Obstacle-problem limit of a strongly reverse-biased junction

1. Premises

I take a bounded, connected Lipschitz domain Ω with constant permittivity ε and temperature T. I write q > 0 for the elementary charge and V_T = k_BT/q. The boundary consists of a p contact Γ_p, an n contact Γ_n and an insulating remainder. The contacts have positive surface measure and lie a positive distance apart. The dopants are fully ionised. The net doping C (donors minus acceptors) satisfies −N_A ≤ C ≤ N_D, with C = −N_A < 0 at Γ_p and C = N_D > 0 at Γ_n.

I assume a steady state, Boltzmann statistics, constant mobilities, and no recombination or generation, hence no impact ionisation. The potential ψ and the electron and hole densities n and p then obey

−ε∇²ψ = q(C + p − n),
∇·j_n = 0, j_n = qμ_n(V_T∇n − n∇ψ),
∇·j_p = 0, j_p = −qμ_p(V_T∇p + p∇ψ). (1)

I set ψ = 0 on Γ_p and ψ = V > 0 on Γ_n, so V is the whole potential drop, built-in part included. I assume that each contact is neutral, blocks its minority carrier, and holds its majority carrier at a uniform density, p_c on Γ_p and n_c on Γ_n. On the insulating boundary the normal components of ∇ψ, j_n and j_p vanish. I seek bounded weak solutions with square-integrable gradients.

2. Eliminating the carriers

With χ = n exp(−ψ/V_T), the electron current is j_n = qμ_nV_T exp(ψ/V_T)∇χ. On Γ_n, χ has a constant value χ_c, and on the rest of the boundary the normal electron current vanishes. Multiplying ∇·j_n = 0 by χ − χ_c and integrating by parts therefore leaves no boundary term:

∫ exp(ψ/V_T)|∇χ|² = 0.

Since Ω is connected, χ is constant. The same argument applied to p exp(ψ/V_T) handles the holes, and I obtain

n = n_c exp((ψ − V)/V_T), p = p_c exp(−ψ/V_T). (2)

With θ = exp(−V/V_T), neutrality at the contacts reads n_c − θp_c = N_D and p_c − θn_c = N_A. Hence

n_c = (N_D + θN_A)/(1 − θ²), p_c = (N_A + θN_D)/(1 − θ²),
n_c + p_c = (N_A + N_D)/(1 − θ). (3)

I now measure lengths in a unit L and densities in a unit N, and define

u = ψ/V, δ = V_T/V, λ = εV/(qNL²), c = C/N, A = N_A/N, D = N_D/N.

Poisson's equation becomes

−λ∇²u = c − g(u),
g(u) = (n_c/N) exp((u − 1)/δ) − (p_c/N) exp(−u/δ). (4)

The function g is the scaled density difference n − p. It is increasing, with g(0) = −A and g(1) = D. The limit I want is δ → 0 with λ, c, A, D and the scaled domain fixed.

Let H be the set of functions in the Sobolev space H¹(Ω) that equal 0 on Γ_p and 1 on Γ_n. The weak form of (4) asks for u in H with

λ∫∇u·∇w = ∫(c − g(u))w (5)

for every w in H¹(Ω) that vanishes on both contacts.

3. The potential stays between its contact values

I first truncate g, replacing it by −A for u < 0 and by D for u > 1. A primitive G of the truncated function is convex and grows at most linearly. The functional ∫(λ|∇u|²/2 − cu + G(u)) is then continuous and strictly convex on H, and it is coercive by Poincaré's inequality. It has a unique minimiser u_δ, which satisfies (5) with the truncated g.

Taking w = max(u_δ − 1, 0) gives

λ∫|∇w|² = ∫(c − D)w ≤ 0,

so w = 0. Taking w = min(u_δ, 0) gives λ∫|∇w|² = ∫(c + A)w ≤ 0, so this w vanishes too. Therefore

0 ≤ u_δ ≤ 1, (6)

and u_δ solves (5) with the original g. The original g is at least D above 1 and at most −A below 0, so the same two choices of w confine any bounded solution of (5) to this interval. Such a solution also solves the truncated problem and thus equals u_δ.

4. The limit

Let K be the set of v in H with 0 ≤ v ≤ 1, and define

J(v) = ∫(λ|∇v|²/2 − cv).

Up to a positive constant factor, J is the physical functional ∫(ε|∇ψ|²/2 − qCψ): the field energy minus the integral of the fixed doping charge times the potential. The set K is nonempty, closed and convex, so J has a unique minimiser u₀ on it. This minimisation is the double obstacle problem, with obstacles 0 and 1.

For v in K, the segment from u₀ to v lies in K, and J cannot decrease along it at u₀. This gives the variational inequality

λ∫∇u₀·∇(v − u₀) − ∫c(v − u₀) ≥ 0. (7)

Conversely, J(v) − J(u₀) equals the left side of (7) plus (λ/2)∫|∇(v − u₀)|², so any member of K that satisfies (7) is the minimiser.

By (6) I may put v = u_δ in (7). I put w = u_δ − u₀ in (5) and subtract (7), which cancels the doping terms:

λ∫|∇(u_δ − u₀)|² ≤ ∫g(u_δ)(u₀ − u_δ).

In the electron part of g I use u₀ − u_δ ≤ 1 − u_δ, and in the hole part u_δ − u₀ ≤ u_δ. The integrand on the right is then at most

(n_c/N)(1 − u_δ) exp(−(1 − u_δ)/δ) + (p_c/N) u_δ exp(−u_δ/δ).

Both terms contain t exp(−t/δ) with t ≥ 0. Its maximum, at t = δ, is δ/e, where e is the base of natural logarithms. With (3), and |Ω| for the scaled volume,

∫|∇(u_δ − u₀)|² ≤ (A + D)|Ω|δ/(eλ(1 − θ)). (8)

Since θ = exp(−1/δ), the right side tends to zero with δ. Poincaré's inequality then gives u_δ → u₀ in H¹(Ω), with an error of order √δ at most. Under the premises of section 1, ψ/V therefore converges to the minimiser of J subject to 0 ≤ ψ/V ≤ 1.

Dividing (8) by |Ω| and restoring units, I can bound the root-mean-square difference ΔE over Ω between the drift-diffusion field and the limit field:

ΔE ≤ √[(N_A + N_D)k_BT/(eε(1 − θ))]. (9)

5. The depletion region

By (4), g(u_δ) = c + λ∇²u_δ, which converges as a distribution to g₀ = c + λ∇²u₀. By (6), g(u_δ) lies between −A and D, and so does g₀. Thus ∇²u₀ is bounded. By interior elliptic regularity, u₀ has a continuous gradient and locally square-integrable second derivatives inside Ω.

For a smooth variation w = v − u₀ supported inside Ω, (7) reads ∫g₀w ≤ 0. Small positive variations are admissible where u₀ < 1, and small negative ones where u₀ > 0. Hence, almost everywhere,

g₀ = 0 where 0 < u₀ < 1,
g₀ ≥ 0 where u₀ = 1,
g₀ ≤ 0 where u₀ = 0. (10)

Where neither bound is met, −λ∇²u₀ = c, and the space charge is that of the dopants. Both exponentials in (4) tend to zero in the mean on this set, because they are bounded and u_δ → u₀ in measure. This set is the depletion region.

The gradient of a Sobolev function vanishes almost everywhere on a level set. Applying this to u₀ and then to its first derivatives, I get ∇²u₀ = 0, and so g₀ = c, almost everywhere that a bound is met. These sets are the neutral regions. At their interior points u₀ has an extremum, so the field falls continuously to zero at a depletion edge inside Ω.

Conditions (10) are also sufficient. Suppose a member of K has a continuous gradient, a bounded Laplacian and zero normal derivative on the insulating boundary, and that it satisfies (10) in place of u₀. Green's formula turns the left side of (7) into −∫g₀(v − u₀). This is nonnegative, since v − u₀ ≤ 0 where u₀ = 1 and v − u₀ ≥ 0 where u₀ = 0. The candidate is therefore the minimiser.

6. Planar junction

I return to physical units and write ψ for Vu₀. Let C = −N_A for x < 0 and C = N_D for x > 0. I try ψ = 0 for x < −x_p, ψ = V for x > x_n, and in between the solutions of Poisson's equation with zero field at the edges:

ψ = qN_A(x + x_p)²/(2ε) for −x_p ≤ x ≤ 0,
ψ = V − qN_D(x_n − x)²/(2ε) for 0 ≤ x ≤ x_n.

Continuity of the field at x = 0 requires qN_Ax_p = qN_Dx_n = εE_pl, where E_pl is the peak field magnitude. The width is thus W = x_p + x_n = (εE_pl/q)(1/N_A + 1/N_D). Continuity of ψ requires V = E_plW/2. Solving these two relations gives

W = √[(2εV/q)(1/N_A + 1/N_D)], E_pl = √[(2qV/ε)/(1/N_A + 1/N_D)]. (11)

The candidate rises monotonically from 0 to V and satisfies (10). It is the minimiser provided the p contact lies in x < −x_p, the n contact lies in x > x_n, and the insulating boundary is parallel to the x axis.

7. Cylindrical edge

I model the junction edge as an annular sector r_a < r < r_b, uniform along its axis, with insulating straight sides. The n contact is at r_a and the p contact at r_b. The doping is N_D for r < r_j and −N_A for r > r_j. For a depleted layer r_n < r < r_p, Gauss's law with zero field at both edges gives the radial field E = −dψ/dr:

E = qN_D(r² − r_n²)/(2εr) for r_n ≤ r ≤ r_j,
E = qN_A(r_p² − r²)/(2εr) for r_j ≤ r ≤ r_p. (12)

Continuity at r_j requires N_D(r_j² − r_n²) = N_A(r_p² − r_j²). With κ = N_A/N_D, I satisfy this through one parameter s, with 0 < s < 1/κ:

r_p = r_j√(1 + s), r_n = r_j√(1 − κs). (13)

When I integrate (12) across the layer, the terms without logarithms cancel by the same continuity condition, leaving

V = (q/(2ε))[N_A r_p² ln(r_p/r_j) − N_D r_n² ln(r_j/r_n)].

With L = r_j and N = N_A this becomes

4λ = F(s), F(s) = (1 + s) ln(1 + s) + (1/κ)(1 − κs) ln(1 − κs). (14)

Since F(0) = 0 and F′(s) = ln[(1 + s)/(1 − κs)] > 0, there is at most one root. If it exists and gives r_a < r_n and r_p < r_b, the potential falls monotonically from V to 0 and satisfies (10), so it is the minimiser. The field (12) rises up to r_j and falls beyond it, so its peak is

E_j = qN_A r_j s/(2ε). (15)

For small s, F = (1 + κ)s²/2 and r_p − r_n = r_j(1 + κ)s/2 to leading order. These give r_p − r_n = r_j√(2λ(1 + κ)), which is the planar width (11).

8. Numerical illustration

I take a silicon junction edge with r_j = 5 μm, a total drop V = 200 V and T = 300 K. The relative permittivity is 11.7 (compiled value, Ioffe Institute). I assume N_D = 10¹⁶ cm⁻³, N_A = 10¹⁴ cm⁻³ and contact radii r_a = 1 μm and r_b = 50 μm, so the results belong to this model junction.

The parameters are δ = 1.29 × 10⁻⁴, λ = 51.7 and κ = 0.01. Equation (14) has the root s = 58.6. By (13) the depletion edges are at r_n = 3.22 μm and r_p = 38.6 μm. Both lie between the contacts, so this solution is the minimiser.

The depleted layer is 35.4 μm wide, and (15) gives a peak field of 226 kV/cm. For a planar junction with the same doping and voltage, whose boundary meets the conditions of section 6, (11) gives W = 51.1 μm and E_pl = 78.3 kV/cm. The curvature thus narrows the layer and raises the peak field of the limit problem by a factor of 2.89.

The plot below shows the limit field (12) for r_j = 5 μm and the planar field with the same doping against the distance from the junction, with the n side on the left for both. The area under each curve is the same drop, V = 200 V. On the p side the planar field falls linearly, whereas the cylindrical field drops steeply from its higher peak E_j, crosses below the planar one and reaches zero sooner, at r_p.

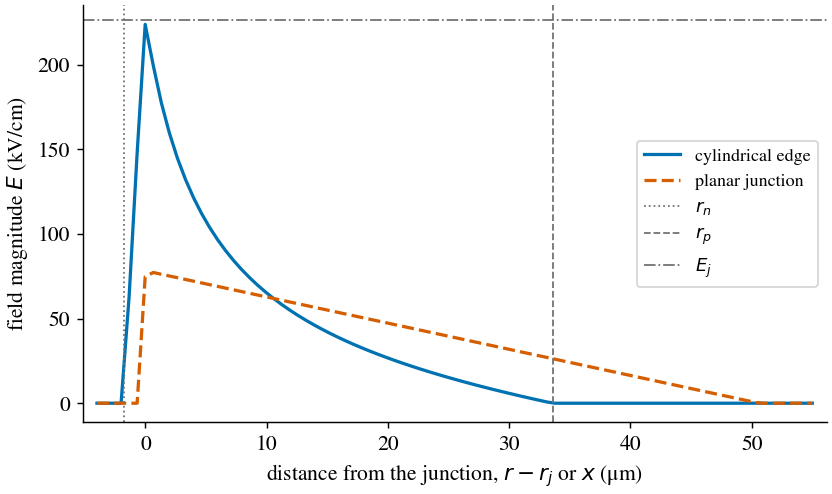

The limit field (12) has a root-mean-square value of 38.9 kV/cm over the sector. By (9), its root-mean-square difference from the drift-diffusion field at this temperature is at most 3.85 kV/cm, or 9.9 percent of that value.